**From the hole profile to the acceptor profile: the Kennedy–Murley–Kleinfelder inversion**

Where the doping varies with depth, holes diffuse away from the doping maximum until an electric field holds them back. The space charge belonging to that field is the difference between the hole density and the density of ionised acceptors. Because the hole profile determines the field, it also determines this difference, and the acceptor profile follows by differentiation.

**1. Premises and conventions**

The depth x is measured from the surface into p-type silicon, and all quantities depend on x alone. A prime denotes d/dx. The elementary charge is q > 0, φ is the electrostatic potential, and F = −φ′ is the x-component of the electric field. The hole density is p(x) > 0. The net density of ionised acceptors is

N(x) = N_A⁻(x) − N_D⁺(x),

where N_A⁻ and N_D⁺ are the densities of ionised acceptors and donors. The premises are:

(a) The region considered is in thermal equilibrium at a uniform temperature T, so the Fermi level E_F does not depend on x.

(b) The holes obey Boltzmann statistics, with an effective density of states N_v that does not depend on x.

(c) The valence-band edge follows the electrostatic potential: E_v(x) = E₀ − qφ(x), with constant E₀.

(d) The permittivity ε is uniform.

(e) The charge density consists of holes and ionised dopants; the charge of electrons and of traps is omitted.

(f) The profile p(x) is twice differentiable.

**2. How capacitance supplies the hole profile**

Consider a Schottky contact at x = 0 and the following sharp-edge model. Holes are absent for 0 < x < W, and for x > W they keep their equilibrium density p(x). Let V be the voltage of the metal relative to the p-type bulk, so that increasing V increases the reverse bias. Let C be the differential capacitance per area.

When the edge moves from W to W + dW, the holes in that layer are removed. This adds the charge −q p(W) dW per area at depth W, and the metal receives the opposite charge

dQ = q p(W) dW.

Between these two sheets of added charge the field changes by dQ/ε; beyond them it does not change. The voltage therefore changes by

dV = W dQ/ε,

which gives C = dQ/dV = ε/W. It follows that 1/C² = W²/ε², and

d(1/C²)/dV = (2W/ε²)(dW/dV).

The expressions for dQ and dV give dW/dV = ε/[q W p(W)]. Hence

p(W) = 2 / [qε d(1/C²)/dV], W = ε/C.  (1)

Within this model the slope of 1/C² gives the density of the holes removed at the edge, not the density of acceptors there. The remaining task is to obtain N from p.

**3. The field from the hole profile**

Premises (a) to (c) give

p(x) = N_v exp{[E_v(x) − E_F]/kT} = N_v exp{[E₀ − qφ(x) − E_F]/kT}.

Take the logarithm and differentiate. Since N_v, E₀, E_F and T are constant,

(ln p)′ = −(q/kT) φ′ = (q/kT) F.

The field is therefore

F = (kT/q)(ln p)′ = (kT/q) p′/p.  (2)

The sign agrees with the balance of currents. If p increases with x, holes diffuse towards smaller x, and a positive field drives them back towards larger x.

**4. The acceptors from the field**

By premise (e) the charge density is q(p − N). With uniform permittivity, Gauss's law reads

F′ = (q/ε)(p − N).  (3)

Solving for N gives

N = p − (ε/q) F′.

Inserting the derivative of equation (2) gives the inversion formula:

N(x) = p(x) − B d/dx[(1/p) dp/dx], B = εkT/q².  (4)

The constant B has the dimension of an inverse length, so B times a second derivative of a logarithm is a density. Since (1/p) dp/dx = (ln p)′, the formula has the equivalent forms

N = p − B (ln p)″ = p − B [p″/p − (p′/p)²].  (5)

Where ln p is concave, N exceeds p; where ln p is convex, N is smaller than p. At a maximum of p with p″ < 0, the acceptor density is therefore larger than the hole density.

For n-type material under the corresponding premises, let n be the electron density and N_net = N_D⁺ − N_A⁻. The electron density is proportional to exp(qφ/kT), so F = −(kT/q)(ln n)′. Gauss's law is F′ = (q/ε)(N_net − n). The two sign changes compensate, and

N_net = n − B (ln n)″.

**5. Consistency of the inversion**

The steps can be reversed. Given a positive, twice differentiable p, define N by equation (4) and F by equation (2). Differentiating F then reproduces equation (3). Thus p is an equilibrium hole profile for the acceptor profile computed from it.

Two different hole profiles with the same densities at both ends of an interval cannot belong to the same N. To show this, let p_a and p_b be two such profiles on a ≤ x ≤ b, and set v = ln p_a − ln p_b. Subtracting their equations (5) gives

v″ = (p_a − p_b)/B.

Multiply by v and integrate by parts. Since v vanishes at both ends,

−∫ (v′)² dx = (1/B) ∫ (p_a − p_b)(ln p_a − ln p_b) dx.

The left side is not positive. The right side is not negative, because the logarithm is an increasing function. Both sides are therefore zero, which requires p_a = p_b throughout the interval.

**6. Dose and first moment**

Integrating equation (5) from a to b gives the difference between the acceptor and hole doses:

∫ (N − p) dx = −B [(ln p)′(b) − (ln p)′(a)] = −(ε/q)[F(b) − F(a)].  (6)

If the fields at the two ends are equal, the two doses are equal. The correction then redistributes the density within the interval without changing its integral.

Multiplying equation (5) by x before integrating gives

∫ x(N − p) dx = −B [x(ln p)′ − ln p] evaluated from a to b.

If the field vanishes at both ends, this becomes

∫ x(N − p) dx = B ln[p(b)/p(a)].  (7)

With zero end fields and equal end densities, the dose and the first moment are both preserved.

**7. Response to errors in the data**

Let the hole density used in the formula be p(1 + η), where η(x) is a small relative error. To first order ln(1 + η) = η, so the resulting error in N is

δN = pη − Bη″.

For η = η₀ cos(kₓx), with constant amplitude η₀ and wave number kₓ, this becomes

δN = (p + Bkₓ²) η₀ cos(kₓx).  (8)

The contribution from the second derivative grows as the square of the wave number. By contrast, a constant factor c multiplying p leaves (ln p)″ unchanged: it rescales the first term of equation (5) and not the second.

For data at a uniform spacing h, replace the second derivative by

D = [ln p(x + h) + ln p(x − h) − 2 ln p(x)]/h².

If ln p has enough derivatives, its Taylor expansion gives

D = (ln p)″ + (h²/12)(ln p)⁗ + terms of higher order in h.

Suppose that the three values of ln p have independent errors with the same small standard deviation σ. To first order, an error e₀ in the central logarithm changes p by pe₀. With errors e₊ and e₋ in the outer logarithms,

δN = (p + 2B/h²)e₀ − (B/h²)(e₊ + e₋).

Adding the independent variances gives the standard deviation of N:

σ_N = σ √[(p + 2B/h²)² + 2(B/h²)²].  (9)

A smaller step reduces the leading discretisation error but increases σ_N.

**8. Illustration: a retrograde boron well in silicon**

Consider a model well at T = 300 K. The relative static permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The equilibrium hole profile is assumed to be

p(x) = p_b + p₁ sech²(u), u = (x − x₀)/s,

with assumed background p_b = 2 × 10¹⁶ cm⁻³, peak excess p₁ = 6 × 10¹⁶ cm⁻³, centre x₀ = 400 nm and width parameter s = 70 nm. The data window is −3 ≤ u ≤ 3. No donors are present in the model, so N is the density of ionised boron.

*Closed form.* Write S = sech²(u) and f = p₁S/p. Differentiation gives

S′ = −2S tanh(u)/s, S″ = (4S − 6S²)/s².

Hence p″/p = f(4 − 6S)/s². Since tanh²(u) = 1 − S, also (p′/p)² = 4f²(1 − S)/s². Equation (5) becomes

N = p − (B/s²) f [4 − 6S − 4f(1 − S)].  (10)

*Value at the centre.* At u = 0, S = 1 and f = p₁/(p_b + p₁), so

N(x₀) = p_b + p₁ + 2Bp₁/[s²(p_b + p₁)].

The constant is B = 1.67 × 10⁵ cm⁻¹. The hole density at the centre is 8.00 × 10¹⁶ cm⁻³, and the ionised boron density is

N(x₀) = 8.51 × 10¹⁶ cm⁻³.

The difference is 5.12 × 10¹⁵ cm⁻³, or 6.40 % of the hole density.

*Profile.* The table lists the deeper half of the window. The shallower half has the same densities at −u.

| u | Depth (nm) | p (cm⁻³) | N (cm⁻³) | N − p (cm⁻³) |
|---|---|---|---|---|
| 0 | 400 | 8.00 × 10¹⁶ | 8.51 × 10¹⁶ | 5.12 × 10¹⁵ |
| 1/2 | 435 | 6.72 × 10¹⁶ | 7.03 × 10¹⁶ | 3.16 × 10¹⁵ |
| 1 | 470 | 4.52 × 10¹⁶ | 4.48 × 10¹⁶ | −3.55 × 10¹⁴ |
| 2 | 540 | 2.42 × 10¹⁶ | 2.25 × 10¹⁶ | −1.75 × 10¹⁵ |
| 3 | 610 | 2.06 × 10¹⁶ | 2.02 × 10¹⁶ | −3.75 × 10¹⁴ |

The boron density exceeds the hole density at the first two listed depths and lies below it at the other three. The holes thus form a lower and more spread-out peak than the acceptors. At u = 1, equation (2) gives F = −3140 V/cm. The negative sign means that the field points towards the surface, back to the centre of the well.

Where in the well does the boron profile depart from the hole profile? The plot shows both densities across the data window for T = 300 K, p_b = 2 × 10¹⁶ cm⁻³, p₁ = 6 × 10¹⁶ cm⁻³, x₀ = 400 nm and s = 70 nm. The boron curve rises above the hole curve around the centre, crosses it once on each side and runs below it in the flanks.

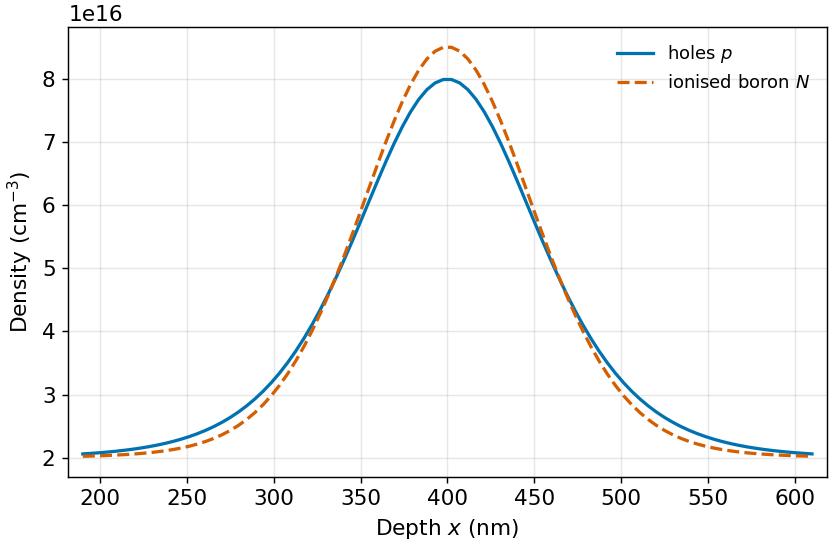

*Dose.* The hole dose in the window is

6p_b s + 2p₁s tanh(3) = 1.68 × 10¹² cm⁻².

Equation (6) gives an acceptor dose that is larger by

(4B/s) f(3) tanh(3) = 2.73 × 10⁹ cm⁻²,

where f(3) is the value of f at u = 3. This difference comes from the remaining fields at the ends of the window.

*Sampled data.* Let the profile be sampled with an assumed step h = 20 nm and an assumed standard deviation σ = 0.01 in ln p. With error-free samples, the three-point formula gives 8.50 × 10¹⁶ cm⁻³ at the centre. Equation (9) gives σ_N = 1.74 × 10¹⁵ cm⁻³. In this model the discretisation error at the centre is smaller than σ_N, and σ_N is smaller than the correction N(x₀) − p(x₀). The correction N(x₀) − p(x₀) is 2.9 times σ_N.